# Structure factor and forbidden reflections of the diamond lattice

## Statement

Let a crystal have the diamond structure with cubic edge $a$, and let its atoms be identical and spherical with form factor $f$. The structure factor of the cubic cell for the reflection $hkl$ is

$$
F_{hkl}=f\left[1+(-1)^{h+k}+(-1)^{k+l}+(-1)^{l+h}\right]\left[1+i^{\,h+k+l}\right].
$$

Its square modulus takes three values:

| Indices | $\lvert F_{hkl}\rvert^2$ |
|---|---|
| all even, $h+k+l=4n$ | $64f^2$ |
| all odd | $32f^2$ |
| all even, $h+k+l=4n+2$ | $0$ |
| mixed even and odd | $0$ |

Here $n$ is an integer, and zero counts as even. A reflection with $F_{hkl}=0$ is called forbidden. Thus 111 and 333 are allowed, with the same factor 32, and 222 between them is forbidden.

## Premises and conventions

1. The cubic cell holds eight atoms. In units of $a$, four lie at the face-centred positions
$$
\mathbf t_m:\quad (0,0,0),\ (0,\tfrac12,\tfrac12),\ (\tfrac12,0,\tfrac12),\ (\tfrac12,\tfrac12,0),
$$
and four lie at $\mathbf t_m+\mathbf d$ with $\mathbf d=(\tfrac14,\tfrac14,\tfrac14)$.
2. X-rays are scattered elastically and once. Each electron scatters as a free charge, without a resonance term. Amplitudes are given in units of the amplitude scattered by one electron.
3. The electron density is a sum of identical, spherical, integrable atomic densities $\rho_{\rm at}$, centred on atoms at rest.
4. Waves are written $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$, and $\mathbf Q=\mathbf k_{\rm in}-\mathbf k_{\rm out}$. An electron at $\mathbf r$ then contributes the phase factor $e^{i\mathbf Q\cdot\mathbf r}$. The angle between $\mathbf k_{\rm in}$ and $\mathbf k_{\rm out}$ is $2\theta$.

## Proof

### Step 1: the reflections

Let $\mathbf T$ run over the cubic-cell translations in a block of crystal. Since the density repeats from cell to cell, the amplitude of the block is

$$
A(\mathbf Q)=\left(\sum_{\mathbf T}e^{i\mathbf Q\cdot\mathbf T}\right)\int_{\rm cell}\rho(\mathbf r)\,e^{i\mathbf Q\cdot\mathbf r}\,d^3r .
$$

The cells scatter in phase when $\mathbf Q\cdot\mathbf T$ is a multiple of $2\pi$ for every $\mathbf T$. Applying this to the three cell edges gives

$$
\mathbf Q=\mathbf G=\frac{2\pi}{a}(h,k,l),\qquad h,k,l\ \text{integers}.
$$

Conversely, each such $\mathbf G$ meets the condition for every $\mathbf T$, because $\mathbf T$ is an integer combination of the edges. The structure factor $F_{hkl}$ is the cell integral at $\mathbf Q=\mathbf G$.

For elastic scattering both wavevectors have length $2\pi/\lambda$, so $|\mathbf Q|=(4\pi/\lambda)\sin\theta$. Equating this to $|\mathbf G|$ gives Bragg's law for the cubic cell:

$$
\sin\theta=\frac{\lambda}{2a}\sqrt{h^2+k^2+l^2}.
$$

### Step 2: from the density to a sum over atoms

With $\mathbf r_j$ the eight atomic positions, now as lengths, and $\mathbf T$ running over the whole lattice,

$$
F_{hkl}=\sum_{j=1}^{8}\sum_{\mathbf T}\int_{\rm cell}\rho_{\rm at}(\mathbf r-\mathbf T-\mathbf r_j)\,e^{i\mathbf G\cdot\mathbf r}\,d^3r .
$$

Put $\mathbf r'=\mathbf r-\mathbf T$. Since $e^{i\mathbf G\cdot\mathbf T}=1$, the integrand keeps its form while the region of integration becomes a shifted cell. The shifted cells fill space once, so the sum over $\mathbf T$ turns the cell integral into an integral over all space. With $\mathbf u=\mathbf r'-\mathbf r_j$,

$$
F_{hkl}=\sum_{j=1}^{8}e^{i\mathbf G\cdot\mathbf r_j}\,f,\qquad
f=\int\rho_{\rm at}(\mathbf u)\,e^{i\mathbf G\cdot\mathbf u}\,d^3u .
$$

For a spherical density, take the polar axis along $\mathbf G$. The integral over directions is

$$
2\pi\int_{-1}^{1}e^{iGu\mu}\,d\mu=4\pi\,\frac{\sin Gu}{Gu},
$$

and therefore

$$
f(G)=\int_0^\infty 4\pi u^2\rho_{\rm at}(u)\,\frac{\sin Gu}{Gu}\,du .
$$

This $f$ is real, depends on the direction of $\mathbf G$ in no way, and is the same for all eight atoms. It can be taken out of the sum.

### Step 3: factorisation

Every face-centred position occurs once alone and once with $\mathbf d$ added. In units of $a$ the phase of a position $(x,y,z)$ is $2\pi(hx+ky+lz)$, so

$$
F_{hkl}=f\,P\,B,\qquad
P=\sum_{m=1}^{4}e^{2\pi i(h,k,l)\cdot\mathbf t_m},\qquad
B=1+e^{2\pi i(h,k,l)\cdot\mathbf d}.
$$

Inserting the positions and using $e^{i\pi}=-1$ and $e^{i\pi/2}=i$ gives

$$
P=1+(-1)^{k+l}+(-1)^{h+l}+(-1)^{h+k},\qquad B=1+i^{\,s},\qquad s=h+k+l .
$$

This is the stated formula.

### Step 4: the face-centring factor

If the indices are all even or all odd, each pair sum is even, and $P=4$.

If they are mixed, two indices share a parity and the third differs. One pair sum is then even and two are odd, so $P=1+1-1-1=0$. This proves the last line of the table for every value of $s$.

### Step 5: the two-atom factor

For integer $s$,

$$
|B|^2=(1+i^{\,s})(1+i^{-s})=2+2\cos\frac{\pi s}{2}=4\cos^2\frac{\pi s}{4}.
$$

Hence $|B|^2=4$ for $s=4n$, $|B|^2=2$ for odd $s$, and $|B|^2=0$ for $s=4n+2$.

### Step 6: combination

For unmixed indices $|F_{hkl}|^2=16f^2|B|^2$.

- All odd indices have an odd sum, so $|F_{hkl}|^2=16\cdot2f^2=32f^2$.
- All even indices have an even sum. If $s=4n$, then $|F_{hkl}|^2=16\cdot4f^2=64f^2$. If $s=4n+2$, then $F_{hkl}=0$.

These cases exhaust the integers $h,k,l$, and the proof is complete.

The choice of origin leaves the table unchanged: moving the origin by $\mathbf v$ multiplies every term of $F_{hkl}$ by the same factor $e^{-i\mathbf G\cdot\mathbf v}$, whose modulus is 1.

## Which zeros need spherical atoms

Keep the positions, but let the density around the first atom of each pair be a real function $\rho_A(\mathbf u)$ with tetrahedral symmetry. Let the second atom carry the inverted density $\rho_B(\mathbf u)=\rho_A(-\mathbf u)$. Reversing $\mathbf u$ in the form-factor integral gives $f_B=f_A^*$, so that

$$
F_{hkl}=P\left(f_A+i^{\,s}f_A^*\right).
$$

Three consequences follow.

- For mixed indices $P=0$, and the reflection remains forbidden.
- For all even indices with $s=4n+2$, $F_{hkl}=4(f_A-f_A^*)=8i\,\mathrm{Im}f_A$. The zero of 222 thus requires $\mathrm{Im}f_A=0$, which spherical atoms guarantee.
- If one index is zero, say $l=0$, the twofold rotation about the $z$ axis contained in the tetrahedral symmetry gives $f_A(h,k,0)=f_A(-h,-k,0)=f_A^*(h,k,0)$. Then $\mathrm{Im}f_A=0$, and 200 and 420 remain forbidden without spherical atoms.

## Numerical illustration: 111 and 333 of a model silicon crystal

The model crystal has the diamond structure and an assumed edge $a=$ 0.54 nm. The Cu K-alpha radiation is represented by one assumed wavelength, $\lambda=$ 0.154 nm.

Each atom has an assumed spherical density made of two shells: 10 core electrons with decay length $b_c=$ 0.008 nm and 4 valence electrons with decay length $b_v=$ 0.05 nm. A shell of $N$ electrons has the density

$$
\rho(u)=\frac{N}{8\pi b^3}e^{-u/b},
$$

whose integral over space is $N$. The formula for $f$ gives its contribution as

$$
\frac{N}{2b^3G}\int_0^\infty u\,e^{-u/b}\sin(Gu)\,du
=\frac{N}{2b^3G}\cdot\frac{2G/b}{(1/b^2+G^2)^2}
=\frac{N}{(1+b^2G^2)^2}.
$$

The integral follows from $\int_0^\infty e^{-\kappa u}\sin(Gu)\,du=G/(\kappa^2+G^2)$ by differentiating with respect to $\kappa$, changing the sign, and setting $\kappa=1/b$. The atomic form factor is therefore

$$
f(G)=\frac{N_c}{(1+b_c^2G^2)^2}+\frac{N_v}{(1+b_v^2G^2)^2},\qquad
G=\frac{2\pi}{a}\sqrt{h^2+k^2+l^2}.
$$

With Bragg's law and the table of the statement, the model gives:

| Reflection | $h+k+l$ | $\theta$ (degrees) | $f$ | $\lvert F\rvert^2/f^2$ | $\lvert F\rvert^2$ |
|---|---|---|---|---|---|
| 111 | 3 | 14.3 | 10.5 | 32 | 3520 |
| 222 | 6 | 29.6 | 8.36 | 0 | 0 |
| 333 | 9 | 47.8 | 6.61 | 32 | 1400 |

The angle listed for 222 is the one at which the cells scatter in phase; the atoms within each cell cancel there.

Since 111 and 333 share the factor 32, their ratio contains the form factors alone:

$$
\frac{|F_{333}|^2}{|F_{111}|^2}=\left(\frac{f_{333}}{f_{111}}\right)^2=\text{0.397}.
$$

The ratio is below 1 because both terms of $f(G)$ fall as $G$ grows.

The plot below shows $|F_{hkl}|^2$ for reflections with unmixed indices against $\sqrt{h^2+k^2+l^2}$, with the edge fixed at $a=$ 0.54 nm and the two shells of the model atom unchanged. The allowed reflections lie on two falling curves, the all-even ones on the upper curve and the all-odd ones on the lower, at half its height. The forbidden reflections 200, 222 and 420 lie at zero between them.

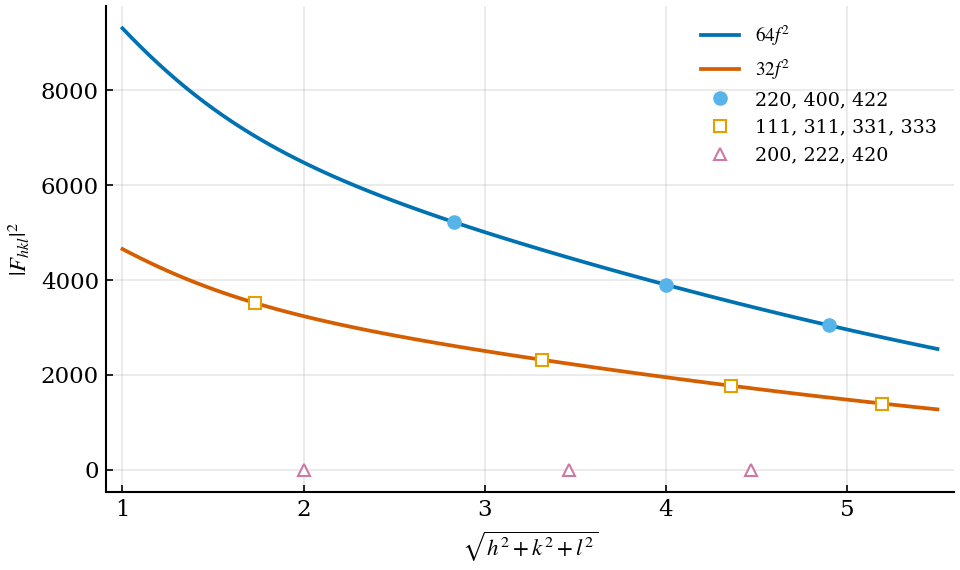

The same numbers describe a crystal held at the 111 angle in a beam that also contains $\lambda/2$ and $\lambda/3$. For the reflection $mmm$, Bragg's law reads $\sin\theta=\sqrt3\,m\lambda'/(2a)$, where $\lambda'$ is the wavelength reflected. The component $\lambda'=\lambda/m$ therefore meets the condition at the same angle for each $m$. The component $\lambda/2$ meets it as 222 and has zero structure factor, while $\lambda/3$ meets it as 333 with $|F|^2=$ 1400.